# Pull-in instability of a dielectric elastomer film

**Claim.** An incompressible neo-Hookean film with constant permittivity $\varepsilon$, shear modulus $\mu$ and undeformed thickness $H$ carries a voltage $V$ between compliant electrodes. Its equal in-plane stretches $\lambda$ obey

$$\frac{\varepsilon}{\mu}\left(\frac{V}{H}\right)^2=\lambda^{-2}-\lambda^{-8}.$$

The right side has its maximum at $\lambda_c=2^{1/3}$. Stable homogeneous equilibrium is lost there, at the nominal field $V_c/H=(\sqrt3/2^{4/3})\sqrt{\mu/\varepsilon}$.

## 1. Premises and conventions

- **Geometry.** The undeformed film has electrode area $A_0$ and thickness $H$. The electrodes cover both faces completely. Deformation is homogeneous, with in-plane stretches $\lambda_1,\lambda_2$ and thickness stretch $\lambda_3$. A stretch is current length over undeformed length.
- **No prestretch.** The state $\lambda_1=\lambda_2=1$ at $V=0$ is stress-free. The edges are free and no mechanical load acts.
- **Incompressibility.** $\lambda_1\lambda_2\lambda_3=1$, so $\lambda_3=1/(\lambda_1\lambda_2)$.
- **Elasticity.** The neo-Hookean energy per volume is $W=\frac{\mu}{2}(\lambda_1^2+\lambda_2^2+\lambda_3^2-3)$. Temperature is constant, and viscosity is left out.
- **Ideal dielectric.** $D=\varepsilon E$ holds between true displacement and true field, with $\varepsilon$ independent of stretch and field. The film neither conducts nor breaks down.
- **Electrodes.** They conduct perfectly and have no stiffness. Fringe fields are left out.
- **Stability.** An equilibrium is called stable if it is a strict local minimum of the total potential energy among homogeneous states.

Two fields must be kept apart. The nominal field is $V/H$. The true field is $E=V/h$, where $h=\lambda_3H$ is the current thickness.

## 2. Potential energy at fixed voltage

The current electrode area is $A_0\lambda_1\lambda_2$ and the current thickness is $H/(\lambda_1\lambda_2)$. The capacitance is therefore

$$C=\frac{\varepsilon A_0\lambda_1\lambda_2}{H/(\lambda_1\lambda_2)}=\frac{\varepsilon A_0}{H}\lambda_1^2\lambda_2^2. \tag{1}$$

With charge $Q$ on the electrodes, the film stores $A_0HW+Q^2/(2C)$. A source at fixed $V$ supplies the work $VQ$, so its own energy changes by $-VQ$. The total is

$$\Pi=A_0HW+\frac{Q^2}{2C}-VQ.$$

Completing the square in $Q$ gives

$$\Pi=A_0HW+\frac{(Q-CV)^2}{2C}-\frac12CV^2. \tag{2}$$

At given stretches the minimum over $Q$ lies at $Q=CV$, because $C>0$. What remains is a function of the stretches alone. A strict local minimum of this function is also one of $\Pi$ in all three variables, since the square in (2) can only add energy.

Divide by $\mu A_0H$ and define the dimensionless load

$$w=\frac{\varepsilon}{\mu}\left(\frac VH\right)^2.$$

With (1) and incompressibility,

$$g(\lambda_1,\lambda_2)=\frac12\left(\lambda_1^2+\lambda_2^2+\frac{1}{\lambda_1^2\lambda_2^2}-3\right)-\frac w2\lambda_1^2\lambda_2^2. \tag{3}$$

The minus sign of the electrical term comes from the source: at $Q=CV$ the field stores $\frac12CV^2$, while the source's energy changes by $-CV^2$.

## 3. Equilibrium

Both derivatives of $g$ must vanish. Multiplied by the respective stretch, they read

$$\lambda_1\frac{\partial g}{\partial\lambda_1}=\lambda_1^2-\frac1{\lambda_1^2\lambda_2^2}-w\lambda_1^2\lambda_2^2=0,$$

$$\lambda_2\frac{\partial g}{\partial\lambda_2}=\lambda_2^2-\frac1{\lambda_1^2\lambda_2^2}-w\lambda_1^2\lambda_2^2=0.$$

Subtraction leaves $\lambda_1^2-\lambda_2^2=0$. Stretches are positive, so $\lambda_1=\lambda_2=\lambda$. Equal stretches are thus a result of the premises, not an extra assumption.

Either equation then becomes $\lambda^2-\lambda^{-4}-w\lambda^4=0$. Division by $\lambda^4$ gives

$$w=f(\lambda),\qquad f(\lambda)=\lambda^{-2}-\lambda^{-8}. \tag{4}$$

**Small strain.** Put $\lambda=1+s$ with $|s|\ll1$. Then $f=6s+O(s^2)$, so $s\simeq w/6$. The thickness strain is $\lambda^{-2}-1\simeq-2s$, hence

$$\lambda_3-1\simeq-\frac w3=-\frac{\varepsilon}{3\mu}\left(\frac VH\right)^2.$$

To leading order the strain is quadratic in the field, and reversing the voltage leaves it unchanged.

## 4. Largest voltage with an equilibrium

Differentiate (4):

$$f'(\lambda)=-2\lambda^{-3}+8\lambda^{-9}=2\lambda^{-9}(4-\lambda^6). \tag{5}$$

For $\lambda>0$ the derivative vanishes once, at $\lambda^6=4$. It is positive below this point and negative above it, so the point is the global maximum of $f$ on $\lambda>0$:

$$\lambda_c=4^{1/6}=2^{1/3}. \tag{6}$$

Numerically, $\lambda_c$ is 1.26. Insert $\lambda_c^{-6}=1/4$:

$$w_c=\lambda_c^{-2}\left(1-\lambda_c^{-6}\right)=\frac34\,2^{-2/3}. \tag{7}$$

The square root gives the critical nominal field:

$$\frac{V_c}{H}=\sqrt{w_c}\sqrt{\frac{\mu}{\varepsilon}}=\frac{\sqrt3}{2^{4/3}}\sqrt{\frac{\mu}{\varepsilon}}. \tag{8}$$

The prefactor is 0.687. The true field at the same point is larger by $H/h=\lambda_c^2$:

$$E_c=\lambda_c^2\frac{V_c}{H}=\frac{\sqrt3}{2^{2/3}}\sqrt{\frac{\mu}{\varepsilon}}, \tag{9}$$

with prefactor 1.09. The thickness has then fallen by the fraction $1-\lambda_c^{-2}=1-2^{-2/3}$, which is 0.370. Neither $\lambda_c$ nor this fraction depends on $\mu$, $\varepsilon$ or $H$.

**Number of equilibria.** $f$ is negative for $\lambda<1$ and zero at $\lambda=1$. It rises strictly to $w_c$ at $\lambda_c$, then falls strictly towards zero as $\lambda\to\infty$. Therefore:

- for $0<w<w_c$ there are two equilibria, one on each side of $\lambda_c$;
- for $w=w_c$ they merge at $\lambda_c$;
- for $w>w_c$ there is none.

## 5. Which equilibrium is stable

Unequal changes of $\lambda_1$ and $\lambda_2$ must be allowed in the test. The second derivatives of (3) at $\lambda_1=\lambda_2=\lambda$ are

$$g_{11}=g_{22}=1+3\lambda^{-6}-w\lambda^2,\qquad g_{12}=2\lambda^{-6}-2w\lambda^2.$$

On the equilibrium curve (4), $w\lambda^2=1-\lambda^{-6}$. Substitution yields

$$g_{11}=4\lambda^{-6},\qquad g_{12}=4\lambda^{-6}-2. \tag{10}$$

A symmetric matrix with equal diagonal elements has the eigenvectors $(1,1)$ and $(1,-1)$. The eigenvalues are

$$g_{11}+g_{12}=8\lambda^{-6}-2,\qquad g_{11}-g_{12}=2. \tag{11}$$

- **Unequal mode $(1,-1)$.** Its eigenvalue is 2 at every equilibrium. This mode never becomes unstable.
- **Equal mode $(1,1)$.** Its eigenvalue is positive for $\lambda^6<4$, zero at $\lambda^6=4$ and negative for $\lambda^6>4$.

The branch $1\le\lambda<\lambda_c$ is thus a set of strict local minima. The branch $\lambda>\lambda_c$ consists of saddle points. Stability is lost at the voltage maximum, through further equal stretching.

The stretch $\lambda$ is varied from 1 to 3 along the equilibrium curve (4), which in these dimensionless variables contains no material parameter. The line $w=w_c/2$ cuts the curve twice, on the stable branch to the left of $\lambda_c$ and on the branch of saddle points to the right. The line $w=w_c$ only touches it, at the maximum where the two branches meet.

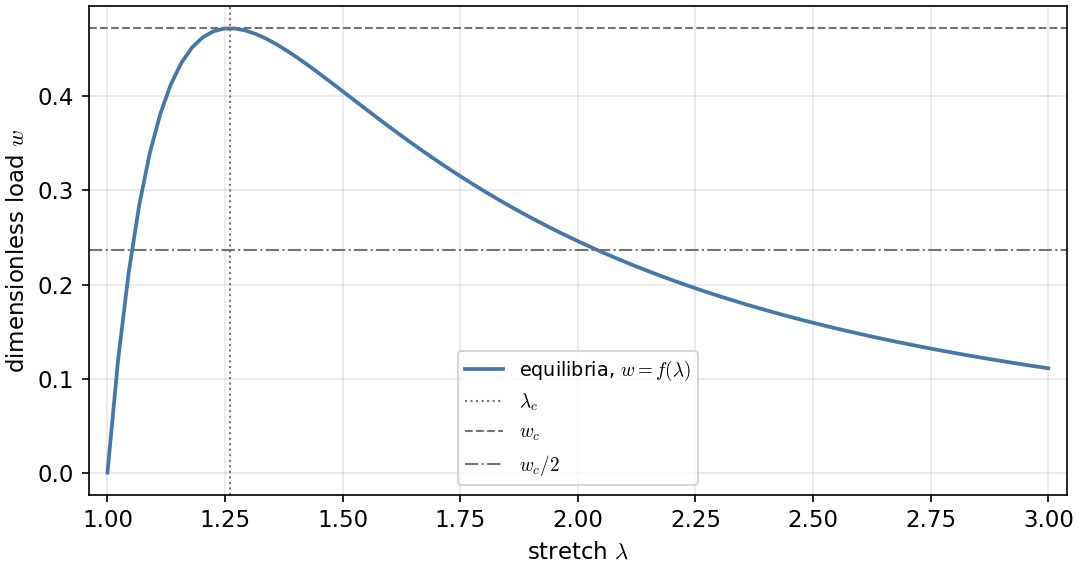

**The point $w=w_c$ itself.** The equal eigenvalue is zero, so second derivatives do not decide. Along $\lambda_1=\lambda_2=\lambda$, (3) gives

$$\frac{dg}{d\lambda}=2\lambda^3\left[f(\lambda)-w\right]. \tag{12}$$

At $w=w_c$ the bracket is negative on both sides of $\lambda_c$. The energy decreases through this point, which is therefore not a minimum.

**Above $V_c$.** For $w>w_c$ the bracket in (12) is negative at every $\lambda>0$. The energy falls continuously as the film spreads and thins, and the model contains no homogeneous state at which this ends. This is pull-in.

**Below $V_c$.** For any $w>0$ the term $-w\lambda^4/2$ dominates (3) at large $\lambda$, so $g\to-\infty$. The stable state is a local minimum, not a global one.

## 6. The same result as a balance of stresses

Multiply (4) by $\mu\lambda^4$ and use $E=\lambda^2V/H$:

$$\mu\left(\lambda^2-\lambda^{-4}\right)=\varepsilon E^2. \tag{13}$$

To read the left side, take the film without voltage and pull its edges with equal true stresses $\sigma$. A change $d\lambda$ does the work $2\sigma\,d\lambda/\lambda$ per volume, one half for each direction. It equals $dW$ for $W=\frac\mu2(2\lambda^2+\lambda^{-4}-3)$, so

$$\sigma=\frac\lambda2\frac{dW}{d\lambda}=\mu\left(\lambda^2-\lambda^{-4}\right).$$

The voltage thus produces the same stretch as an equal biaxial tension $\varepsilon E^2$.

At fixed $V$ this equivalent tension is $\mu w\lambda^4$. The elastic stress grows as $\mu\lambda^2$ at large stretch, which is slower. Thinning raises the true field, and the higher field drives more thinning. At the critical point the two curves touch. Their slopes, in units of $\mu$, are

$$2\lambda_c+4\lambda_c^{-5}=3\lambda_c,\qquad 4w_c\lambda_c^3=3\lambda_c,$$

where $\lambda_c^{-6}=1/4$ and $w_c=\frac34\lambda_c^{-2}$ were used.

## 7. Control by charge removes the instability

Now place a charge $Q$ on the electrodes and disconnect the source. No source energy enters, and the potential energy is $A_0HW+Q^2/(2C)$. Define $\kappa=Q^2/(\varepsilon\mu A_0^2)$. Division by $\mu A_0H$ gives

$$g_Q=\frac12\left(\lambda_1^2+\lambda_2^2+\frac{1+\kappa}{\lambda_1^2\lambda_2^2}-3\right). \tag{14}$$

Equilibrium requires $\lambda_1^2=\lambda_2^2=(1+\kappa)/(\lambda_1^2\lambda_2^2)$, hence

$$\lambda^6=1+\kappa. \tag{15}$$

There is one equilibrium for each charge. Its second derivatives are $1+3=4$ on the diagonal and 2 off it, so the eigenvalues are 6 and 2. Under the premises of section 1 it is stable at every $Q$.

The voltage follows from $V=Q/C$:

$$w=\frac{\kappa}{\lambda^8}=\frac{\lambda^6-1}{\lambda^8}=\lambda^{-2}-\lambda^{-8}.$$

The equilibrium curve is the same as (4), but now all of it is stable. The voltage peaks at $\kappa=3$ and falls as more charge is added. Pull-in thus belongs to the film together with its voltage source.

## 8. Numerical illustration: acrylic elastomer without prestretch

Take a model film of acrylic elastomer with assumed shear modulus $\mu=$ 50 kPa and assumed relative permittivity 4. The undeformed thickness is $H=$ 100 µm. The results below are those of this model.

**Step 1: field scale.** $\sqrt{\mu/\varepsilon}=$ 37.6 MV/m.

**Step 2: critical nominal field.** From (8), $V_c/H=$ 25.8 MV/m.

**Step 3: pull-in voltage.** Multiplication by $H$ gives $V_c=$ 2.58 kV.

**Step 4: state at pull-in.** The stretch is 1.26, the thickness is 63.0 µm, and the true field from (9) is 41.0 MV/m.

**Step 5: states below pull-in.** For each voltage, compute $w$ and solve (4) on both sides of $\lambda_c$. Thickness and true field refer to the stable root.

| $V$ (kV) | $w$ | stable $\lambda$ | unstable $\lambda$ | $h$ (µm) | $E$ (MV/m) |
|---|---|---|---|---|---|
| 1 | 0.0708 | 1.01 | 3.76 | 97.5 | 10.3 |
| 2 | 0.283 | 1.07 | 1.86 | 87.8 | 22.8 |
| 2.5 | 0.443 | 1.17 | 1.40 | 73.6 | 34.0 |

From the second row to the third, the voltage rises by one quarter while the fractional loss of thickness more than doubles. The two roots approach each other as the voltage rises, and at 2.58 kV they meet and the stable state disappears.